\section*{How does the area of an N--H stretching band give the density of bonded hydrogen?}

I have a model film of gate silicon nitride with an N--H stretching band near 3300~cm$^{-1}$. With the baseline subtracted, its absorption coefficient $\alpha$ at wavenumber $\tilde\nu$ reads:

\begin{center}
\begin{tabular}{cc}
$\tilde\nu$ (cm$^{-1}$) & $\alpha$ (cm$^{-1}$) \\ \hline
3140 & 0 \\
3180 & 40 \\
3220 & 120 \\
3260 & 280 \\
3300 & 400 \\
3340 & 260 \\
3380 & 110 \\
3420 & 30 \\
3460 & 0
\end{tabular}
\end{center}

I want the number $N$ of N--H bonds per volume, and I would like to get it from
\begin{equation}
\int \alpha\,d\omega=\frac{\pi N e^{*2}}{2\varepsilon_0 n c\,m},
\label{result}
\end{equation}
where $e^*$ is the effective charge of the bond, $m$ its reduced mass and $n$ the refractive index of the film. I assume $n=$ 1.9 and $e^*=$ 0.2 elementary charges.

Three things puzzle me. Why do the position and the width of the band drop out? Where have the random directions of the bonds gone? And why is there no $\hbar$, although a bond takes up energy in quanta? Could someone derive the formula in two independent ways, say what each one assumes, and work out $N$ for this film?

\section*{Answer}

Equation~(\ref{result}) holds with $\omega$ as the angular frequency and with the directions of the bonds, as well as the local field, absorbed in $e^{*2}$. Your readings then give $N=$ 4.56 × 10²¹~cm$^{-3}$. Below, a classical derivation follows the dielectric function, and a quantum one counts absorbed energy. They share the description of a single bond, which comes first.

\subsection*{The bond and its effective charge}

Let $x$ be the elongation of an N--H bond from its equilibrium length. Its kinetic energy is $m\dot x^2/2$ with
\begin{equation}
m=\frac{m_{\rm N}m_{\rm H}}{m_{\rm N}+m_{\rm H}} .
\end{equation}
The dipole moment along the bond changes by $qx$, where $q$ is the derivative of the moment with respect to bond length. The field that acts on the bond is $L$ times the macroscopic field $E$ in the film, with a real constant $L$. For a bond at angle $\theta$ to the field, the coupling energy is
\begin{equation}
W=-s\,x\,E,\qquad s=Lq\cos\theta .
\label{coupling}
\end{equation}
This one expression fixes two things. The force on the coordinate $x$ is $-\partial W/\partial x=sE$, and the bond contributes the moment $-\partial W/\partial E=sx$ to the macroscopic polarization along the field. The factor $s$ therefore enters the response twice, as $s^2$.

For bonds in random directions,
\begin{equation}
\langle\cos^2\theta\rangle=\frac12\int_0^{\pi}\cos^2\theta\,\sin\theta\,d\theta=\frac13 ,
\end{equation}
and the moments perpendicular to the field average to zero. The effective charge is defined by
\begin{equation}
e^{*2}=\langle s^2\rangle=\frac{L^2q^2}{3}.
\label{estar}
\end{equation}
That is where the directions have gone. If you start from a bond charge $q$ instead of $e^*$, the factor $1/3$ has to be written out.

\subsection*{First derivation: the classical dielectric function}

\textbf{Step 1: the response of a bond.} Let the bond be a damped harmonic oscillator with angular frequency $\omega_0$ and damping rate $\gamma>0$:
\begin{equation}
m\left(\ddot x+\gamma\dot x+\omega_0^2x\right)=sE .
\end{equation}
With the time dependence $e^{-i\omega t}$ for field and elongation, the amplitudes obey
\begin{equation}
x=\frac{sE}{m\left(\omega_0^2-\omega^2-i\gamma\omega\right)} .
\end{equation}
The $N$ bonds per volume add the polarization $N\langle sx\rangle$ to that of the host. Let the host have the real, constant permittivity $n^2$. Then
\begin{equation}
\varepsilon(\omega)=n^2+\frac{\Omega^2}{\omega_0^2-\omega^2-i\gamma\omega},
\qquad \Omega^2=\frac{Ne^{*2}}{\varepsilon_0m}.
\label{eps}
\end{equation}

\textbf{Step 2: from permittivity to absorption.} Write the complex refractive index as $\sqrt{\varepsilon}=n_r+i\kappa$. The imaginary part of its square is ${\rm Im}\,\varepsilon=2n_r\kappa$. The intensity of a wave falls as $e^{-\alpha z}$ with $\alpha=2\omega\kappa/c$, so that
\begin{equation}
\alpha=\frac{\omega\,{\rm Im}\,\varepsilon}{n_r c}.
\end{equation}
First set $n_r=n$; step 4 removes this simplification. With equation~(\ref{eps}),
\begin{equation}
\alpha(\omega)=\frac{\Omega^2}{nc}\,
\frac{\gamma\omega^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}
=\frac{\Omega^2}{nc}\,\frac{\gamma}{u^2+\gamma^2},
\qquad u=\omega-\frac{\omega_0^2}{\omega}.
\label{line}
\end{equation}

\textbf{Step 3: the area.} Call the remaining integral
\begin{equation}
J=\int_0^\infty\frac{\gamma\,d\omega}{u^2+\gamma^2}.
\end{equation}
The replacement $\omega\to\omega_0^2/\omega$ turns $u$ into $-u$ and maps the range of integration onto itself. It gives the same $J$ with the extra factor $\omega_0^2/\omega^2$ in the integrand. Add the two forms and use $du=(1+\omega_0^2/\omega^2)\,d\omega$:
\begin{equation}
2J=\int_0^\infty\frac{\gamma}{u^2+\gamma^2}\left(1+\frac{\omega_0^2}{\omega^2}\right)d\omega
=\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\pi .
\end{equation}
So $J=\pi/2$, whatever the values of $\omega_0$ and $\gamma$. Hence
\begin{equation}
\int_0^\infty\alpha\,d\omega=\frac{\pi\Omega^2}{2nc}=\frac{\pi Ne^{*2}}{2\varepsilon_0nc\,m},
\end{equation}
which is equation~(\ref{result}). The position has dropped out because $\omega_0$ enters the last integral through $u$ alone, and $u$ runs from $-\infty$ to $\infty$ for every $\omega_0$. The width has dropped out because the integrand $\gamma/(u^2+\gamma^2)$ has the height $1/\gamma$ and a width in $u$ proportional to $\gamma$, so damping lowers the peak in the same proportion as it widens the line. If the bonds differ in $\omega_0$ and $\gamma$, each contributes the same area for the same $s^2$, and the total is unchanged.

\textbf{Step 4: the index may vary across the band.} The bonds also change $n_r$, so $n_r$ is not quite the host index $n$ within the band. The area survives this change. To see it, extend $\omega$ to the upper half of the complex plane. For $\omega=a+ib$ with $a,b>0$, the denominator in equation~(\ref{eps}) has the imaginary part $-a(2b+\gamma)<0$, hence ${\rm Im}\,\varepsilon>0$. For $a<0$ the sign is reversed. On the positive imaginary axis $\varepsilon$ is real and larger than $n^2$. So $\varepsilon$ has no zero in the upper half-plane. It has no pole there either, and $\sqrt\varepsilon$ is analytic. At large $|\omega|$,
\begin{equation}
\omega\left(\sqrt{\varepsilon}-n\right)\to-\frac{\Omega^2}{2n\omega}.
\end{equation}
Close the real axis with a large semicircle in the upper half-plane. The closed integral vanishes, and the semicircle contributes $-i\pi\Omega^2/(2n)$. Therefore
\begin{equation}
\int_{-\infty}^{\infty}\omega\left(\sqrt{\varepsilon}-n\right)d\omega=\frac{i\pi\Omega^2}{2n}.
\end{equation}
Since $\kappa$ is odd in $\omega$, the imaginary part of the left side is $2\int_0^\infty\omega\kappa\,d\omega$. Multiplication by $1/c$ gives
\begin{equation}
\int_0^\infty\alpha\,d\omega=\frac2c\int_0^\infty\omega\kappa\,d\omega=\frac{\pi\Omega^2}{2nc}.
\end{equation}
This is the same area as in step 3, now without $n_r=n$. The $n$ in the result is the index of the host without the N--H term.

\subsection*{Second derivation: quantum transitions and energy balance}

This derivation uses neither a dielectric function nor a damping rate. It finds the energy that the bonds take from the wave and divides it by the energy flux.

\textbf{Step 1: the energy taken up by a bond.} The Hamiltonian of an undriven bond is
\begin{equation}
H=\frac{p^2}{2m}+V(x),
\end{equation}
with states $|v\rangle$ of energy $E_v$. Write $\omega_{fv}=(E_f-E_v)/\hbar$ and $x_{fv}=\langle f|x|v\rangle$. The wave adds the term $-s\,x\,E_0\cos\omega t$. Its part near resonance has the matrix element $sE_0|x_{fv}|/2$. First-order perturbation theory gives the probability of the transition $v\to f$ after a time $\tau$:
\begin{equation}
p_{fv}=\frac{s^2E_0^2|x_{fv}|^2}{4\hbar^2}\,
\frac{\sin^2(\Delta\tau/2)}{(\Delta/2)^2},\qquad
\Delta=\omega-|\omega_{fv}| .
\end{equation}
Let $\tau$ be long compared with $1/|\omega_{fv}|$, with $p_{fv}$ still small. The peak at $\Delta=0$ is then narrow, and the integral over frequency can run over all $\Delta$. With $y=\Delta\tau/2$,
\begin{equation}
\int_{-\infty}^{\infty}\frac{\sin^2(\Delta\tau/2)}{(\Delta/2)^2}\,d\Delta
=2\tau\int_{-\infty}^{\infty}\frac{\sin^2y}{y^2}\,dy=2\pi\tau .
\end{equation}
Each transition changes the energy of the bond by $\hbar\omega_{fv}$. This is positive for absorption and negative for stimulated emission. The mean power $P$ taken up by a bond in state $v$, integrated over the frequency of the wave, is therefore
\begin{equation}
\int P\,d\omega=\frac{\pi s^2E_0^2}{2\hbar}\sum_f\omega_{fv}|x_{fv}|^2 .
\label{power}
\end{equation}

\textbf{Step 2: the sum over final states.} From $[x,p]=i\hbar$ follow
\begin{equation}
[H,x]=-\frac{i\hbar p}{m},\qquad [x,[H,x]]=\frac{\hbar^2}{m}.
\end{equation}
The potential has dropped out, since it commutes with $x$. Written out, the double commutator is $2xHx-x^2H-Hx^2$. Take its expectation value in the state $v$ and insert a complete set of states:
\begin{equation}
\frac{\hbar^2}{m}=2\sum_f(E_f-E_v)|x_{fv}|^2
\quad\Longrightarrow\quad
\sum_f\omega_{fv}|x_{fv}|^2=\frac{\hbar}{2m}.
\label{trk}
\end{equation}
With this sum, equation~(\ref{power}) becomes
\begin{equation}
\int P\,d\omega=\frac{\pi s^2E_0^2}{4m}.
\end{equation}
Here $\hbar$ cancels. The right side does not depend on $v$, so thermal occupation of the levels does not matter either.

\textbf{Step 3: the energy flux.} In the transparent host the magnetic amplitude of the wave is $nE_0/c$. The mean Poynting flux is
\begin{equation}
I=\frac{1}{2\mu_0}\,E_0\,\frac{nE_0}{c}=\frac12\,\varepsilon_0nc\,E_0^2 ,
\end{equation}
where $1/\mu_0=\varepsilon_0c^2$ was used. In a thin layer $dz$ the flux falls by $\alpha I\,dz$, and the bonds take up $N\langle P\rangle\,dz$ per area. So $\alpha=N\langle P\rangle/I$, and with $\langle s^2\rangle=e^{*2}$
\begin{equation}
\int\alpha\,d\omega=\frac{\pi Ne^{*2}E_0^2/(4m)}{\varepsilon_0ncE_0^2/2}
=\frac{\pi Ne^{*2}}{2\varepsilon_0nc\,m}.
\end{equation}
This is equation~(\ref{result}) again.

\textbf{Step 4: which band holds the area.} The sum in equation~(\ref{trk}) runs over all transitions of the stretching coordinate. For a harmonic bond, the nonzero matrix elements lead to neighbouring levels:
\begin{equation}
|x_{v+1,v}|^2=\frac{\hbar(v+1)}{2m\omega_0},\qquad
|x_{v-1,v}|^2=\frac{\hbar v}{2m\omega_0}.
\end{equation}
Absorption minus stimulated emission leaves $\omega_0\hbar/(2m\omega_0)=\hbar/(2m)$, and all of it lies at $\omega_0$. The stretching band then holds the full area.

For an anharmonic bond in its ground state, every term of the sum is positive or zero, and overtones can take a share. The area of the fundamental band is then at most the full area, and the $N$ computed from it is a lower bound.

\subsection*{What each route assumes}

Both routes assume a moment linear in $x$, a real constant $L$, random bond directions, the two-body reduced mass $m$, and a host that is transparent in the band after the baseline is subtracted. They differ in the rest.

\begin{itemize}
\item \textbf{The classical route} assumes a harmonic bond with damping proportional to velocity, and a host permittivity that is constant over the range of integration. It needs neither a weak band nor equal frequencies and dampings of the bonds.
\item \textbf{The quantum route} assumes a field weak enough for first-order perturbation theory, long times $\tau$, and a flux computed with the constant host index $n$. It allows any potential $V(x)$ and any occupation of the levels, as long as all transitions of the coordinate are counted. To assign the whole area to one band, it needs the harmonic bond as well.
\end{itemize}

\subsection*{The hydrogen density of your film}

Your axis is in wavenumbers. With $\omega=2\pi c\tilde\nu$, the area $A=\int\alpha\,d\tilde\nu$ is related to the other one by $\int\alpha\,d\omega=2\pi cA$. Solving equation~(\ref{result}) for $N$ gives
\begin{equation}
N=\frac{4\varepsilon_0nc^2m}{e^{*2}}\,A .
\label{density}
\end{equation}

Join the readings by straight lines and take $\alpha$ as zero outside the table. The end readings are zero, so $A$ is the spacing of 40~cm$^{-1}$ times the sum of the readings:
\begin{equation}
A=\Delta\tilde\nu\sum_j\alpha_j .
\end{equation}
This gives $A=$ 49600~cm$^{-2}$. The masses 14.003~amu for nitrogen and 1.008~amu for hydrogen give $m=$ 0.940~amu. With your assumed $n$ and $e^*$, each cm$^{-2}$ of band area stands for 9.20 × 10¹⁶ bonds per cm$^3$. The result is
\begin{center}
$N=$ 4.56 × 10²¹~cm$^{-3}$.
\end{center}
With one hydrogen atom per N--H bond, this is the density of hydrogen bonded to nitrogen. Hydrogen bonded elsewhere has no part in this oscillator and is not counted. For an assumed total density of 9 × 10²²~atoms per cm$^3$, the N--H hydrogen makes up 5.07 percent of all atoms.

The value belongs to the model, since it rests on assumed parameters. Equation~(\ref{density}) shows how it moves with them: $N$ is proportional to $n$ and to $1/e^{*2}$, so doubling $e^*$ divides $N$ by four. By equation~(\ref{estar}), your $e^*$ corresponds to $Lq=\sqrt3\,e^*$, or 0.346 elementary charges. Putting this larger charge in the place of $e^*$ would make $N$ three times too small.

\subsection*{How wide must the integration window be?}

Taking $\alpha$ as zero outside the table suits a spread of sharp lines. A single damped line, in contrast, has wings, and equation~(\ref{line}) tells how much area they hold. Choose limits with $\omega_1\omega_2=\omega_0^2$. At these limits $u=\mp(\omega_2-\omega_1)$, and the argument of step 3 in the first derivation gives the fraction of the area inside:
\begin{equation}
\eta=\frac{2}{\pi}\arctan\frac{\omega_2-\omega_1}{\gamma}.
\end{equation}
The half-height points lie at $u=\pm\gamma$, so $\gamma$ is the full width at half height, and half of the area lies between those points. For an assumed full width of 80~cm$^{-1}$ and a window of 320~cm$^{-1}$, the window holds 84.4 percent of the area. For such a line, the measured area has to be divided by $\eta$ before it enters equation~(\ref{density}).

The division by $\eta$ corrects for the wings outside the window, and the figure shows $\eta$ against the window width for single damped lines with full widths of 40, 80 and 160~cm$^{-1}$, with limits that obey $\omega_1\omega_2=\omega_0^2$. Each curve reaches one half where the window equals the full width of the line, and then approaches 1 only slowly. At the marked window of 320~cm$^{-1}$, the broader the line, the more of its area is missed.

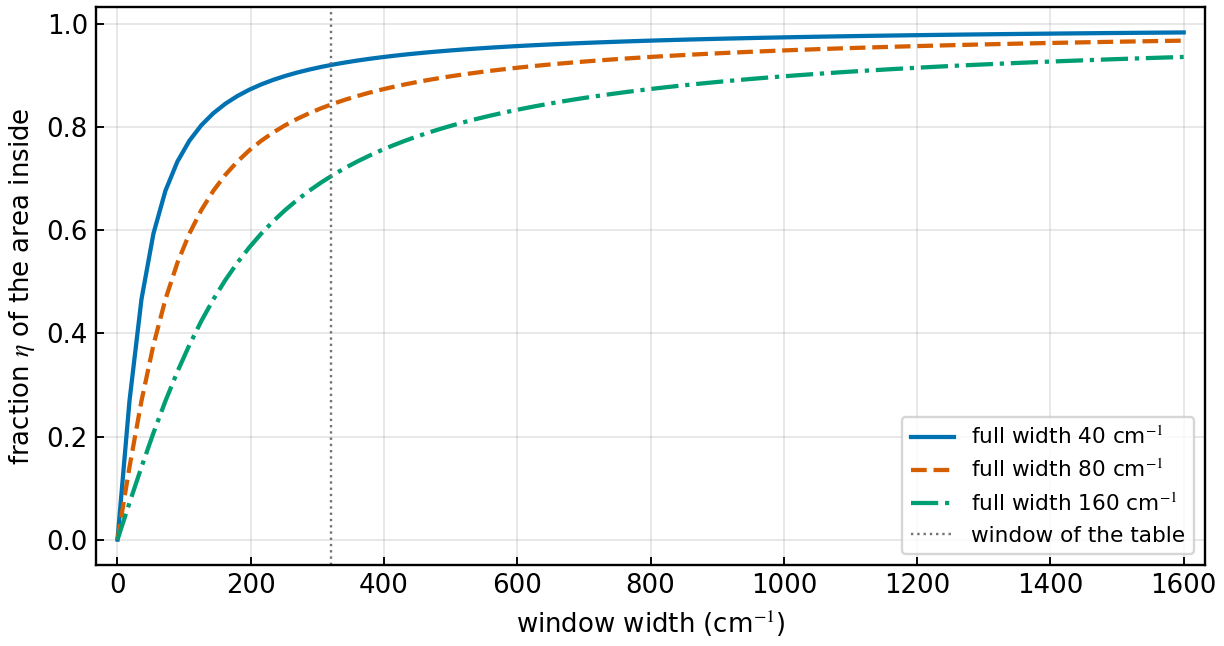

\subsection*{A check by isotope exchange}

Replace hydrogen by deuterium of mass 2.014~amu, and keep $N$, $q$, $L$, $n$ and the force constant $k$ of the bond. Since $\omega_0=\sqrt{k/m}$, a harmonic band at 3300~cm$^{-1}$ moves to 2412~cm$^{-1}$. By equation~(\ref{result}) its area is multiplied by the ratio of the reduced masses, 0.534. The area thus scales as the square of the band position, and this relation tests the factor $1/m$ without any value for $e^*$.